# Appendix A. Delay-independent stability of the recipe-matched EWMA controller

## A.1 Premises and statement

A run-to-run controller sets one recipe variable $u_k$ before run $k$ in order to hold one measured response $y_k$ at a constant target $T$. The runs are numbered by consecutive integers. Four premises define the loop.

**Process.** The response is linear in the recipe of the same run,

$$y_k=a_k+b\,u_k. \tag{1}$$

The gain $b$ is a real constant. The intercept $a_k$ collects everything else that enters the measured value, including disturbances and measurement error, and does not depend on the recipes.

**Recipe rule.** The controller holds a fixed model gain $b_0\neq0$ and an estimate $\hat a_k$ of the intercept. It applies, without limits or rounding, the recipe that puts its model on target:

$$u_k=\frac{T-\hat a_k}{b_0}. \tag{2}$$

**Delay.** Every run is measured. When the recipe of run $k+1$ is chosen, the newest available result is that of run $k-d$, where $d$ is a fixed non-negative integer. Thus $d=0$ means that each result arrives before the next run starts.

**Update.** The estimate is an exponentially weighted moving average (EWMA) with a constant weight $L$, where $0<L<1$:

$$\hat a_{k+1}=(1-L)\,\hat a_k+L\,\bigl(y_{k-d}-b_0u_{k-d}\bigr). \tag{3}$$

The update is *recipe-matched*: the delayed measurement $y_{k-d}$ is paired with the recipe $u_{k-d}$ that produced it.

The mismatch between process and model is described by the gain ratio $r=b/b_0$. The loop is called *stable* if any two sequences of estimates that are driven by the same intercepts $a_k$, but start from different values, approach each other as $k\to\infty$. A difference that persists without growing therefore counts as not stable.

**Theorem.** Under these premises the loop is stable for every delay $d=0,1,2,\dots$ if and only if

$$0<r\le2 .$$

The proof reduces stability to the location of the roots of one polynomial (A.2), shows that the condition is sufficient (A.3), and then excludes $r\le0$ (A.4) and $r>2$ (A.5 and A.6).

## A.2 The closed loop and its characteristic equation

The bracket in (3) is evaluated by inserting first (1) and then (2), both for run $k-d$:

$$y_{k-d}-b_0u_{k-d}=a_{k-d}+(b-b_0)\,u_{k-d}=a_{k-d}+(r-1)\,(T-\hat a_{k-d}). \tag{4}$$

Because measurement and recipe belong to the same run, the recipe enters through the gain error $b-b_0$ alone. Substituting (4) into (3) gives a closed recurrence for the estimate,

$$\hat a_{k+1}=(1-L)\,\hat a_k+L(1-r)\,\hat a_{k-d}+L\bigl[a_{k-d}+(r-1)T\bigr]. \tag{5}$$

Let $x_k$ be the difference of two solutions of (5) with the same intercepts. The last term of (5) cancels in the difference, which leaves

$$x_{k+1}=(1-L)\,x_k+L(1-r)\,x_{k-d}. \tag{6}$$

The $d+1$ values $x_k,\dots,x_{k-d}$ form a state vector. One run multiplies this vector by a companion matrix $M$, whose first row holds the coefficients of (6) and whose other rows shift each entry down by one place. The characteristic polynomial of $M$ is the one obtained by putting $x_k=z^k$ in (6) and dividing by $z^{k-d}$. The characteristic equation is therefore

$$P_d(z)\equiv z^{d+1}-(1-L)\,z^d-L(1-r)=0. \tag{7}$$

By the Jordan normal form, the powers of a finite matrix tend to zero if and only if all its eigenvalues have modulus less than 1. Hence the loop is stable if and only if the spectral radius $\rho$, the largest modulus among the roots of (7), satisfies $\rho<1$. We shall use repeatedly the value

$$P_d(1)=Lr,$$

which does not depend on $d$.

The same polynomial governs the control error $\varepsilon_k=y_k-T$. From (1) and (2),

$$\varepsilon_k=a_k+(r-1)T-r\,\hat a_k .$$

Form the combination $\varepsilon_{k+1}-(1-L)\varepsilon_k-L(1-r)\varepsilon_{k-d}$. The constant $(r-1)T$ contributes $Lr(r-1)T$. By (5), the estimates contribute $-Lr\,[a_{k-d}+(r-1)T]$. The terms in $T$ cancel, and the two terms in $a_{k-d}$ have the total coefficient $-L(1-r)-Lr=-L$. The result is

$$\varepsilon_{k+1}-(1-L)\,\varepsilon_k-L(1-r)\,\varepsilon_{k-d}=a_{k+1}-(1-L)\,a_k-L\,a_{k-d}. \tag{8}$$

For a constant intercept the right side vanishes and the error obeys (6). A stable loop then brings the response to its target, whether or not $b_0$ equals $b$.

For the rest of the proof we abbreviate

$$A=1-L,\qquad B=L(r-1),\qquad P_d(z)=z^d(z-A)+B,$$

with $0<A<1$.

## A.3 Stability at every delay when 0 < r ≤ 2

Suppose that (7) has a root with $|z|\ge1$. Taking moduli in $z^d(z-A)=-B$ gives

$$L\,|r-1|=|z|^d\,|z-A|\;\ge\;|z-A|\;\ge\;|z|-A\;\ge\;1-A=L. \tag{9}$$

The first and third inequalities use $|z|\ge1$, and the second is the triangle inequality. A root on or outside the unit circle thus requires $|r-1|\ge1$, whatever the delay. For $0<r<2$ we have $|r-1|<1$, so no such root exists and the loop is stable.

The end point $r=2$ needs a separate argument. The two ends of (9) are then equal, so each inequality in the chain must be an equality. The third gives $|z|=1$, so that $z=e^{i\theta}$ with real $\theta$. The second then reads $|e^{i\theta}-A|=1-A$, and squaring yields

$$1-2A\cos\theta+A^2=1-2A+A^2 .$$

Since $A>0$, this forces $\cos\theta=1$, that is $z=1$. But $P_d(1)=2L\neq0$, so $z=1$ is not a root. The supposition is contradicted, and the loop is stable at $r=2$ for every $d$.

The premise $L<1$ is needed in this last step. With $L=1$ and $r=2$, equation (7) would become $z^{d+1}=-1$, whose roots all lie on the unit circle.

## A.4 No stability at any delay when r ≤ 0

If $r=0$, then $P_d(1)=0$. Every constant sequence solves (6), and an initial difference persists.

If $r<0$, then $P_d(1)=Lr<0$, whereas $P_d(z)\to+\infty$ as $z\to+\infty$ along the real axis. By the intermediate value theorem there is a real root greater than 1, and (6) has a growing solution.

In both cases the loop fails to be stable for each $d$. The model gain must therefore have the sign of the process gain.

## A.5 The stability limit at a fixed delay

Inequality (9) gives no verdict for $r>2$. To decide this case we fix $d$ and $L$, take $r>1$ so that $B>0$, and follow the roots as $B$ increases. The roots of a monic polynomial depend continuously on its coefficients. The number of roots outside the unit circle can therefore change only at a value of $B$ for which a root lies on the circle.

### Roots on the unit circle

The coefficients of $P_d$ are real, so non-real roots come in conjugate pairs and it suffices to examine $z=e^{i\theta}$ with $0\le\theta\le\pi$. Write

$$e^{i\theta}-A=g(\theta)\,e^{i\varphi(\theta)},$$

with $g>0$ and $0\le\varphi\le\pi$. Then

$$g(\theta)^2=1-2A\cos\theta+A^2=L^2+A\left(2\sin\frac\theta2\right)^2,\qquad \varphi(\theta)=\arccos\frac{\cos\theta-A}{g(\theta)} . \tag{10}$$

The modulus $g$ increases strictly from $g(0)=L$ to $g(\pi)=2-L$. The phase is the imaginary part of $\ln(e^{i\theta}-A)$, so its derivative is

$$\varphi'(\theta)=\operatorname{Re}\frac{e^{i\theta}}{e^{i\theta}-A}=\frac{1-A\cos\theta}{g(\theta)^2}>0. \tag{11}$$

Thus $\varphi$ increases strictly from $0$ to $\pi$.

On the circle, equation (7) reads $g\,e^{i(d\theta+\varphi)}=-B$. Equating moduli and phases gives two conditions,

$$g(\theta)=B,\qquad d\,\theta+\varphi(\theta)=(2m+1)\pi, \tag{12}$$

with an integer $m$. The total phase $d\,\theta+\varphi(\theta)$ increases strictly from $0$ to $(d+1)\pi$ and so passes once through each odd multiple of $\pi$ in that range. There are consequently finitely many angles at which a root can lie on the circle, and each belongs to one value of $B$. Let $\theta_d$ be the smallest of these angles, defined by

$$d\,\theta_d+\varphi(\theta_d)=\pi. \tag{13}$$

Since $g$ is increasing, the smallest positive $B$ that puts a root on the circle is $B_d=g(\theta_d)$. Moreover $\theta_d>0$, so $B_d>L$.

By A.3, all roots lie inside the circle for $0<B\le L$. None reaches the circle before $B=B_d$. The loop is therefore stable for $0<B<B_d$, and it is not stable at $B=B_d$.

### Direction of crossing

It remains to show that a further increase of $B$ cannot restore stability. At any root, where $z^d(z-A)=-B$, differentiation of the polynomial gives

$$z\,P_d'(z)=z^d(z-A)\left[d+\frac{z}{z-A}\right]=-B\,w,\qquad w\equiv d+\frac{z}{z-A}.$$

If the root lies on the unit circle, (11) shows that $\operatorname{Re}w=d+\varphi'(\theta)>0$. Hence $P_d'(z)\neq0$, the root is simple, and by the implicit function theorem it is a differentiable function of $B$. Differentiating $P_d(z)=0$ with respect to $B$ gives $P_d'(z)\,\partial z/\partial B=-1$, and therefore

$$\frac{\partial\ln|z|}{\partial B}=\operatorname{Re}\left(\frac1z\frac{\partial z}{\partial B}\right)=\operatorname{Re}\frac{1}{B\,w}=\frac{\operatorname{Re}w}{B\,|w|^2}>0. \tag{14}$$

Every root that meets the circle crosses it outward as $B$ increases. A root that has left the unit disc cannot return, because it would have to cross inward. For every $B>B_d$ at least one root therefore lies outside the circle.

### The limit on the gain ratio

We return to $r=1+B/L$ and combine this result with A.3 and A.4. At a fixed delay $d$, the loop is stable if and only if

$$0<r<r_d,\qquad r_d=1+\frac{g(\theta_d)}{L}=1+\sqrt{1+\frac{4(1-L)}{L^2}\sin^2\frac{\theta_d}{2}} . \tag{15}$$

Two cases follow in closed form. For $d=0$, equation (13) gives $\theta_0=\pi$ and hence $r_0=2/L$; this is where the single root $1-Lr$ reaches $-1$. For $d=1$, the two roots $e^{\pm i\theta_1}$ have the product 1, which must equal the constant term $B$ of the quadratic. Hence $r_1=1+1/L$.

## A.6 Loss of stability at long delay when r > 2

The limits $r_d$ decrease strictly with the delay. Indeed, (13) implies

$$(d+1)\,\theta_d+\varphi(\theta_d)=\pi+\theta_d>\pi,$$

so for the delay $d+1$ the total phase reaches $\pi$ at a smaller angle. Thus $\theta_{d+1}<\theta_d$, and (15) gives $r_{d+1}<r_d$.

To find the limit of this sequence, consider

$$g\,e^{i(\varphi-\theta)}=1-A\,e^{-i\theta}.$$

The right side has a positive real part and the non-negative imaginary part $A\sin\theta$. It follows that $\varphi(\theta)\ge\theta$, and (13) then yields $\theta_d\le\pi/(d+1)$. We insert this bound into (15) and use $\sin v\le v$ and $\sqrt{1+v}\le1+v/2$, both valid for $v\ge0$:

$$0<r_d-2\le\frac{(1-L)\,\pi^2}{2L^2\,(d+1)^2}. \tag{16}$$

The limits $r_d$ therefore tend to 2 from above as $d\to\infty$. For any given $r>2$ there is a delay with $r_d<r$, and the loop is unstable at that delay and at all longer ones. Together with A.3 and A.4, this proves the theorem. ∎

The delay-independent range is the intersection of the open intervals $0<r<r_d$ over all $d$. It contains its upper end point because every $r_d$ exceeds 2. In terms of the gains, the condition is that $b$ and $b_0$ have the same sign and that $|b_0|\ge|b|/2$. The weight $L$ does not appear in it.

For $r>2$ the same construction gives the longest delay that can be tolerated. If $r\ge2/L=r_0$, no delay is stable, since $r_d\le r_0$. If $2<r<2/L$, then $B$ lies between $L$ and $2-L$, and the equation $g(\theta_*)=B$ has one solution in $0<\theta_*<\pi$. Because $g$ and the total phase are both increasing, the condition $B<B_d$ is equivalent to $\theta_*<\theta_d$, and this in turn to $d\,\theta_*+\varphi(\theta_*)<\pi$. Solving (10) for $\theta_*$, with $B^2-L^2=L^2r(r-2)$, we find that the loop is stable if and only if

$$d<d_*=\frac{\pi-\varphi(\theta_*)}{\theta_*},\qquad \sin\frac{\theta_*}{2}=\frac L2\sqrt{\frac{r(r-2)}{1-L}} . \tag{17}$$

## A.7 The rate of decay

The theorem fixes the side of the unit circle on which the roots lie, but their distance from it depends on the delay. For a stable loop with $\rho>0$, define $N=-1/\ln\rho$. This is the number of runs over which the amplitude of the slowest mode falls by a factor $e$.

For $r=1$ the polynomial is $z^d(z-A)$, so $\rho=1-L$ at every delay. Now let $d\ge1$ and $0<r<2$ with $r\neq1$. The moduli of the $d+1$ roots have the product $|B|$, which implies $\rho^{d+1}\ge|B|$. Each root also has $|z|<1$ and satisfies $z^{d+1}=Az^d-B$, which implies $\rho^{d+1}\le A+|B|$. Since $A+|B|=1-L+L|r-1|<1$, taking logarithms gives

$$\frac{d+1}{-\ln|B|}\;\le\;N\;\le\;\frac{d+1}{-\ln(A+|B|)} . \tag{18}$$

With a gain error, the decay time thus lies between two bounds proportional to $d+1$.

For $B>0$ and $d\ge1$, the spectral radius can be obtained from the following pair of real equations whenever they have a solution with $s>A$. Put $z=s\,e^{i\psi}$ with $s>0$ and $0<\psi<\pi/(d+1)$. As $z^{-d}$ is not real, $P_d(z)$ vanishes if and only if the imaginary parts of $P_d(z)$ and $z^{-d}P_d(z)$ both vanish. These two conditions are

$$s\,\sin\bigl((d+1)\psi\bigr)=A\sin(d\,\psi),\qquad s^{d+1}=B\,\frac{\sin(d\,\psi)}{\sin\psi}. \tag{19}$$

Eliminating $s$ leaves one equation for $\psi$.

A solution of (19) with $s>A$ is a root of largest modulus. To see this, substitute $z=s\zeta$ in (7). The polynomial in $\zeta$ has the same form as before, with $A$ replaced by $A/s<1$ and $B$ by $B/s^{d+1}$, and it has the root $e^{i\psi}$ on the unit circle. The total phase of this root is an odd multiple of $\pi$ lying between $0$ and $2\pi$, so it equals $\pi$. The scaled polynomial is therefore at the first crossing described in A.5, where no root is yet outside the circle. Hence $\rho=s$, and the slowest mode oscillates with a period of $2\pi/\psi$ runs.

## A.8 Numerical illustration: LPCVD polysilicon batches

Consider a model furnace for the low-pressure chemical vapour deposition (LPCVD) of polysilicon. One run is one batch, $y_k$ is its measured mean film thickness, and $u_k$ is its deposition time. The target is 200 nm, the thickness results arrive $d=4$ runs late, and the gain ratio is $r=1.8$.

We assume a model deposition rate $b_0$ of 0.1 nm/s, an initial intercept of 5 nm and a weight $L=0.4$. These are parameters of the model system, and the results below belong to that model. The process deposits at $b=rb_0$, which is 0.18 nm/s, and the coefficients of the polynomial are $A=0.60$ and $B=0.32$.

Since $r$ lies in the range $0<r\le2$, the loop is stable at this delay and at any other. The same holds for any model rate of at least 0.090 nm/s.

The table lists the limit $r_d$ from (13) and (15), together with the spectral radius and the decay time at $r=1.8$. For $d=0$ the single root is $1-Lr$. For $d=1$ the roots are complex conjugates, since $(A/2)^2<B$, and so $\rho=\sqrt B$. The remaining rows use (19), whose solution satisfies $s>A$ in each of them.

| Delay $d$ | $\theta_d$ (rad) | Limit $r_d$ | Spectral radius $\rho$ | Decay time $N$ (runs) |
|---|---|---|---|---|
| 0 | $\pi$ | 5.000 | 0.280 | 0.8 |
| 1 | 1.266 | 3.500 | 0.566 | 1.8 |
| 2 | 0.834 | 2.860 | 0.776 | 3.9 |
| 4 | 0.517 | 2.408 | 0.906 | 10.1 |
| 8 | 0.305 | 2.160 | 0.964 | 27.2 |
| 16 | 0.170 | 2.053 | 0.985 | 66.8 |

Down the table, $r_d$ falls toward 2 and $\rho$ rises toward 1 without reaching it. At the furnace's delay the slowest mode has a period of 12.6 runs and a decay time of 10.1 runs. The latter lies between the bounds of 4.4 and 60.0 runs given by (18).

Let the loop be at rest on target, with a deposition time of 1083 s, and let the intercept rise permanently at run 0 by an assumed step $\Delta$ of 10 nm. Runs $0$ to $d$ are made before the step has been measured, so each has the error $\Delta$. For $k\ge d$ the right side of (8) vanishes. For $d\le k\le2d$ the delayed error still equals $\Delta$, so that

$$\varepsilon_{k+1}=(1-L)\,\varepsilon_k+L(1-r)\,\Delta .$$

This first-order recurrence has the fixed point $(1-r)\Delta$ and starts from $\varepsilon_d=\Delta$. Its solution is

$$\varepsilon_{d+j}=\Delta\left[1-r+r\,(1-L)^j\right],\qquad j=0,1,\dots,d+1. \tag{20}$$

The first corrected batch, run 5, has an error of 2.80 nm. By run 9 the controller has overcorrected, and the error is -6.60 nm. Continuing with (8) gives -1.53 nm at run 20, 0.28 nm at run 40 and -0.038 nm at run 60. The error tends to zero, and the deposition time settles at 1028 s.

If the same furnace had a gain ratio of 2.2, beyond the delay-independent range, it would still be stable with results 4 runs late, because this ratio is below $r_4$. Equation (17) would give $\theta_*=0.344$ rad and $d_*=6.86$, so that loop would be stable up to a delay of 6 runs and unstable from 7 runs on. At $r=1.8$ no such critical delay exists.

Compared with the delay-independent limit $r=2$, the limit $r_d$ at a fixed delay is always higher, but the margin shrinks as the delay grows. The figure shows $r_d$ from (13) and (15) for the furnace's weight $L=0.4$ and for one smaller and one larger weight, with $d$ treated as continuous to join the integer delays; the loop is stable for positive $r$ below the curve of its weight. The smaller weight tolerates a larger gain ratio at each delay shown, yet all three curves fall toward the same value 2.

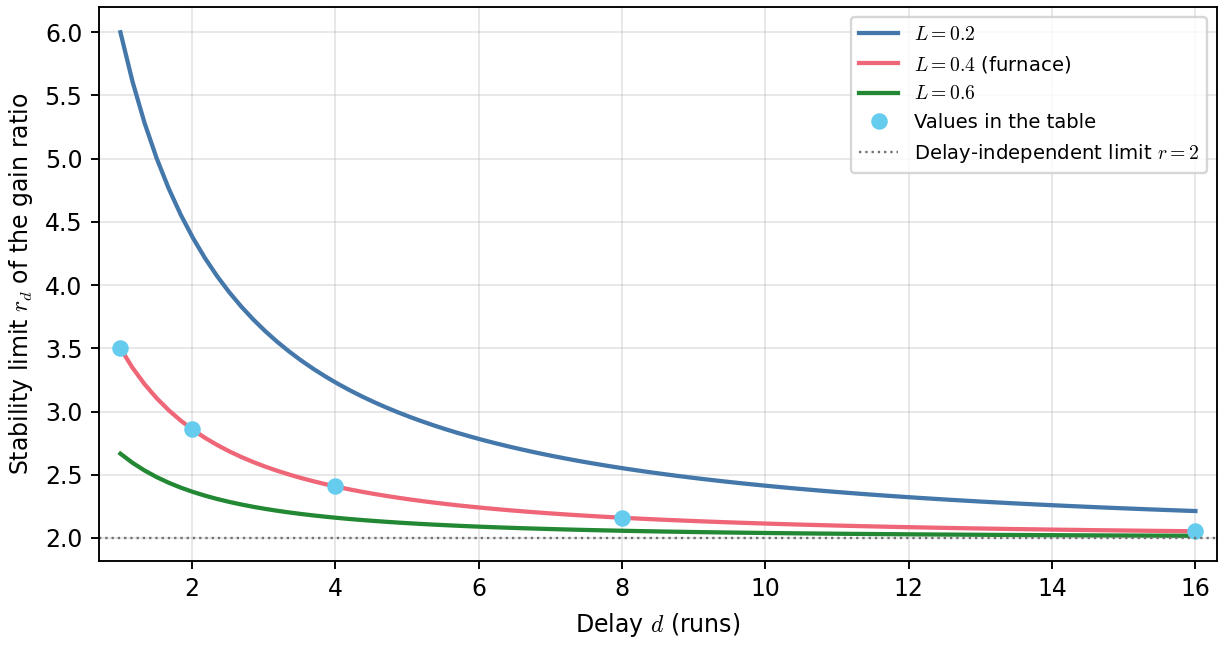

